## Equal marginal cost and the energy-delay elasticity of the supply voltage

A logic block can be made faster by raising its supply voltage or by widening its gates, and in the model below both cost energy. Minimum energy at a fixed delay requires that every freely adjustable variable buy speed at the same price. This section derives that condition, computes the price for the supply voltage, and applies both to a datapath with two design variables.

### Premises and conventions

Let $E(x_1,\dots,x_n)$ be the energy per operation of a block and $D(x_1,\dots,x_n)$ its delay. Both are positive and continuously differentiable in the positive design variables $x_i$. The task is to minimise $E$ subject to $D=D_0$.

A variable is called *free* at a design if it can be moved a little in both directions. A variable that sits on a bound is not free. The *marginal ratio* of $x_i$ is

$$
r_i=\frac{\partial E/\partial x_i}{\partial D/\partial x_i},\qquad \frac{\partial D}{\partial x_i}\neq 0, \tag{1}
$$

where all other variables are held fixed. It has the unit of energy per time. It is negative when a change of $x_i$ that shortens the delay raises the energy, and then $-r_i$ is the energy paid per unit of delay removed.

### The equal marginal cost condition

Let the design $x^*$ be a local minimum of $E$ at fixed $D=D_0$. Take two free variables $x_i$ and $x_j$ with $\partial D/\partial x_i\neq0$ and $\partial D/\partial x_j\neq 0$, and hold all others at their values in $x^*$.

**Step 1: keep the delay fixed.** Since $\partial D/\partial x_j\ne0$, the implicit function theorem makes $x_j$ a differentiable function of $x_i$ near $x^*$ along $D=D_0$. Differentiating $D=D_0$ with respect to $x_i$ gives

$$
\frac{\partial D}{\partial x_i}+\frac{\partial D}{\partial x_j}\frac{dx_j}{dx_i}=0
\quad\Longrightarrow\quad
\frac{dx_j}{dx_i}=-\frac{\partial D/\partial x_i}{\partial D/\partial x_j}. \tag{2}
$$

**Step 2: follow the energy.** Along the same path the chain rule and (2) give

$$
\left.\frac{dE}{dx_i}\right|_{D}
=\frac{\partial E}{\partial x_i}+\frac{\partial E}{\partial x_j}\frac{dx_j}{dx_i}
=\frac{\partial E}{\partial x_i}-r_j\frac{\partial D}{\partial x_i}
=(r_i-r_j)\frac{\partial D}{\partial x_i}. \tag{3}
$$

**Step 3: use the minimum.** Both directions along the path are allowed because the two variables are free. The derivative (3) must therefore vanish at $x^*$; otherwise a small step in one of the directions would lower $E$ at the same delay. As $\partial D/\partial x_i\neq0$, it follows that $r_i=r_j$. The pair was arbitrary, so all free variables that affect the delay to first order satisfy

$$
\boxed{\;\frac{\partial E/\partial x_1}{\partial D/\partial x_1}=\frac{\partial E/\partial x_2}{\partial D/\partial x_2}=\dots=r\;} \tag{4}
$$

If a free variable has $\partial D/\partial x_i=0$ at $x^*$, its ratio is undefined. The middle form of (3) then requires $\partial E/\partial x_i=0$, provided some free $x_j$ has $\partial D/\partial x_j\ne0$.

**A variable on a bound.** Suppose $x_k$ sits on its lower bound and $\partial D/\partial x_k<0$, as for a gate at its minimum width that would be faster if widened. Now $x_k$ can increase but not decrease. With a free variable compensating the delay, the derivative in (3) need not vanish, but it cannot be negative:

$$
\frac{\partial E}{\partial x_k}-r\frac{\partial D}{\partial x_k}\ge 0
\quad\Longrightarrow\quad -r_k\ge -r .
$$

The inequality turned round on division by the negative $\partial D/\partial x_k$. Speed bought through $x_k$ costs at least the common price, which is why the variable stays on its bound.

### The common ratio is the slope of the optimal trade-off

Let the delay target $D_0$ vary, and let the optimal designs $x^*(D_0)$ form a differentiable family in which the free variables satisfy $\partial E/\partial x_i=r\,\partial D/\partial x_i$ and any bound variables stay fixed. With $E^*(D_0)=E(x^*(D_0))$,

$$
\frac{dE^*}{dD_0}=\sum_i\frac{\partial E}{\partial x_i}\frac{dx_i^*}{dD_0}
=r\sum_i\frac{\partial D}{\partial x_i}\frac{dx_i^*}{dD_0}=r. \tag{5}
$$

The last sum equals 1 because $D(x^*(D_0))=D_0$ for every target. To first order, a small change of the target therefore costs the same whether one free variable absorbs it or all of them are adjusted together.

### Elasticities

The price can be stated without units. Define the energy-delay elasticity of $x_i$ as

$$
\eta_i=-\frac{\partial\ln E/\partial\ln x_i}{\partial\ln D/\partial\ln x_i}
=-\frac{(x_i/E)\,\partial E/\partial x_i}{(x_i/D)\,\partial D/\partial x_i}
=-\frac{D}{E}\,r_i. \tag{6}
$$

It is the fractional rise of energy per fractional fall of delay, to first order. The factor $D/E$ belongs to the whole block and is the same for all variables. Condition (4) is therefore equivalent to equal elasticities of all free variables.

### A datapath with two design variables

The block is a chain of $N$ identical stages with supply voltage $V$ and gate width $w$. The premises are these.

1. Each stage drives a fixed wire capacitance $c_w$ and a gate capacitance $\gamma w$. Both are independent of voltage.
2. Each node is charged from 0 to $V$ on average $a$ times per operation. All other supply currents are set to zero.
3. A stage drives its node with the constant current $I=b\,w\,(V-V_T)^A$, where $V>V_T>0$ and $A>1$. The constants $b$, $V_T$ and $A$ do not depend on $V$ or $w$.
4. The stage delay is the time in which this current moves the node by $V/2$.

**Energy.** Charging a capacitance $c$ from 0 to $V$ draws the charge $cV$ from the supply at voltage $V$, hence the energy $cV^2$. With the gate-to-wire capacitance ratio $u=\gamma w/c_w$ and $C_w=aNc_w$,

$$
E=aN(c_w+\gamma w)V^2=C_w(1+u)V^2. \tag{7}
$$

**Delay.** One stage takes $(c_w+\gamma w)V/(2I)$. Inserting $w=uc_w/\gamma$ and summing over $N$ stages gives

$$
D=\frac{N c_w(1+u)V}{2b\,(uc_w/\gamma)(V-V_T)^A}
=K\left(1+\frac1u\right)\frac{V}{(V-V_T)^A},\qquad K=\frac{N\gamma}{2b}. \tag{8}
$$

At fixed $u$ these are the scaling laws $E\propto V^2$ and $D\propto V/(V-V_T)^A$.

### Elasticity of the supply voltage

At fixed $u$ the prefactors drop out of logarithmic derivatives. From (7),

$$
\frac{\partial\ln E}{\partial\ln V}=2 .
$$

From (8), $\ln D=\ln V-A\ln(V-V_T)+\text{const}$, so that

$$
\frac{\partial\ln D}{\partial\ln V}=1-\frac{AV}{V-V_T}
=-\frac{(A-1)V+V_T}{V-V_T}\equiv-m(V). \tag{9}
$$

Since $A>1$ and $V>V_T>0$, $m$ is positive: a higher supply shortens the delay. Definition (6) gives $\eta_V=2/m$, or

$$
\boxed{\;\eta_V=-\frac{d\ln E}{d\ln D}=\frac{2(V-V_T)}{(A-1)V+V_T}\;} \tag{10}
$$

The quotient rule shows how this price depends on the supply:

$$
\frac{d\eta_V}{dV}
=\frac{2[(A-1)V+V_T]-2(V-V_T)(A-1)}{[(A-1)V+V_T]^2}
=\frac{2AV_T}{[(A-1)V+V_T]^2}>0. \tag{11}
$$

The elasticity rises from 0 as $V$ leaves $V_T$ and tends to $2/(A-1)$ for large $V$. Near threshold, a fractional gain in speed through the supply is cheap in energy; equivalently, a further reduction of the supply saves little energy for the delay it adds.

**Relation to energy-delay products.** Let $V$ alone vary, and consider $ED^n$ with $0<n<2/(A-1)$. Its logarithmic derivative is

$$
\frac{\partial\ln(ED^n)}{\partial\ln V}=2-nm=m(\eta_V-n).
$$

Because $m>0$ and $\eta_V$ rises, this changes sign once, from negative to positive. The minimum lies where $\eta_V=n$. Solving $2(V-V_T)=n[(A-1)V+V_T]$ for $V$ gives

$$
V_n=\frac{(2+n)V_T}{2-n(A-1)}. \tag{12}
$$

An elasticity is thus also the exponent of the energy-delay product that the supply minimises at fixed gate widths.

### Elasticity of gate width and the joint optimum

At fixed $V$, equations (7) and (8) give

$$
\frac{\partial\ln E}{\partial\ln u}=\frac{u}{1+u},\qquad
\frac{\partial\ln D}{\partial\ln u}=\frac{u}{1+u}-1=-\frac1{1+u},
$$

and therefore

$$
\eta_u=u. \tag{13}
$$

The elasticity of gate width equals the ratio of gate to wire capacitance. When $V$ and $u$ are both free, (4) and (6) demand $\eta_u=\eta_V$:

$$
u^*=\frac{2(V-V_T)}{(A-1)V+V_T}. \tag{14}
$$

**This stationary point is the minimum.** Condition (4) was derived as a necessary one, so sufficiency needs its own proof. Write $g(V)=V/(V-V_T)^A$. By (9), $g$ falls strictly with $V$; it runs from infinity at $V_T$ to 0 for large $V$, since $A>1$. The constraint $D=D_0$ reads

$$
1+\frac1u=\frac{D_0}{K\,g(V)}.
$$

A positive $u$ requires $g(V)<D_0/K$, hence $V>V_{\min}$ with $g(V_{\min})=D_0/K$. As $V$ rises from $V_{\min}$ to infinity, $u$ falls strictly from infinity to 0.

Differentiating the constraint in logarithmic form gives

$$
-\frac{1}{1+u}\frac{d\ln u}{d\ln V}-m=0
\quad\Longrightarrow\quad \frac{d\ln u}{d\ln V}=-(1+u)m .
$$

Along the constraint the energy then obeys

$$
\left.\frac{d\ln E}{d\ln V}\right|_D=2+\frac{u}{1+u}\frac{d\ln u}{d\ln V}=2-um=m(\eta_V-u). \tag{15}
$$

Here $\eta_V$ rises with $V$ and $u$ falls, so $\eta_V-u$ rises strictly. It is negative near $V_{\min}$, where $u$ diverges, and positive for large $V$, where $u$ tends to 0. The energy therefore falls up to one supply voltage and rises beyond it. For every target $D_0>0$ there is one minimum, and it satisfies (14).

**The optimal curve.** Equation (14) gives

$$
1+u^*=\frac{(A+1)V-V_T}{(A-1)V+V_T},\qquad
1+\frac1{u^*}=\frac{(A+1)V-V_T}{2(V-V_T)} .
$$

Inserting these in (7) and (8) yields the minimum energy and its delay with $V$ as parameter:

$$
E^*=C_wV^2\,\frac{(A+1)V-V_T}{(A-1)V+V_T},\qquad
D^*=\frac{K V\,[(A+1)V-V_T]}{2(V-V_T)^{A+1}}. \tag{16}
$$

By (5), the logarithmic slope $-d\ln E^*/d\ln D^*$ of this curve is again $\eta_V$, although both $V$ and $u$ change along it.

### Numerical illustration: a near-threshold datapath

Let the datapath run at $V=$ 0.5 V with $V_T=$ 0.35 V and $A=$ 1.5. Equation (9) gives $m=$ 4, and (10) gives

$$
\eta_V=\frac{2(V-V_T)}{(A-1)V+V_T}=0.500.
$$

To first order, a delay shorter by 1 % needs a supply higher by 0.250 % and costs 0.500 % more energy. By (14), the design has minimum energy for its delay if the gate capacitance is 0.500 times the wire capacitance.

To express the price in units of energy and time, assume for this model a wire energy $C_wV^2=$ 2 pJ per operation at the stated supply and a delay of 2 ns at the optimal width. The total energy is then $E=(1+u^*)C_wV^2=$ 3 pJ, and (6) gives

$$
-r=\eta_V\frac{E}{D}=0.750\ \text{pJ/ns}.
$$

The optimum can be compared with two other designs of the same delay, one with half and one with twice the optimal gate width. For each, the supply follows from $(1+1/u)\,g(V)=D_0/K$, whose right side is fixed by the optimal design, and the energy from (7).

| Gate width | $V$ (V) | $\eta_V$ | $\eta_u=u$ | $E$ (pJ) |
|---|---|---|---|---|
| half | 0.584 | 0.728 | 0.250 | 3.41 |
| optimal | 0.5 | 0.500 | 0.500 | 3 |
| double | 0.458 | 0.373 | 1 | 3.36 |

With half the width, $\eta_u<\eta_V$: speed is cheaper through width than through supply, so wider gates and a lower supply save energy at the same delay. With double the width, $\eta_u>\eta_V$, and the exchange pays in the opposite direction. The two designs use 13.6 % and 11.9 % more energy than the optimal one, in which both variables have the elasticity 0.500.

The elasticities $\eta_V$ and $\eta_u$ are plotted against the supply voltage for designs of the same delay, 2 ns, with $V_T=$ 0.35 V and $A=$ 1.5 held fixed; the gate width follows from the delay constraint. As the supply rises, $\eta_V$ rises and $\eta_u$ falls, and the two curves cross at the design of minimum energy, $V=$ 0.5 V.

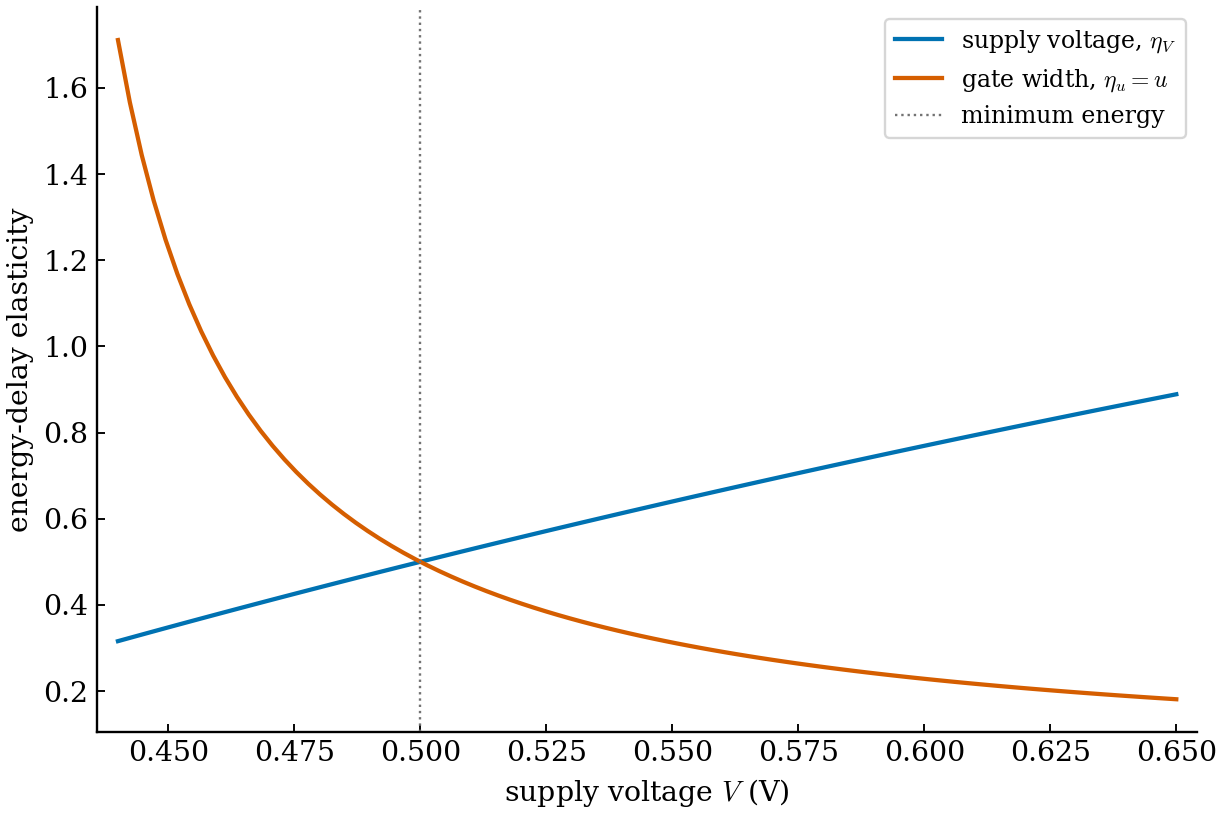

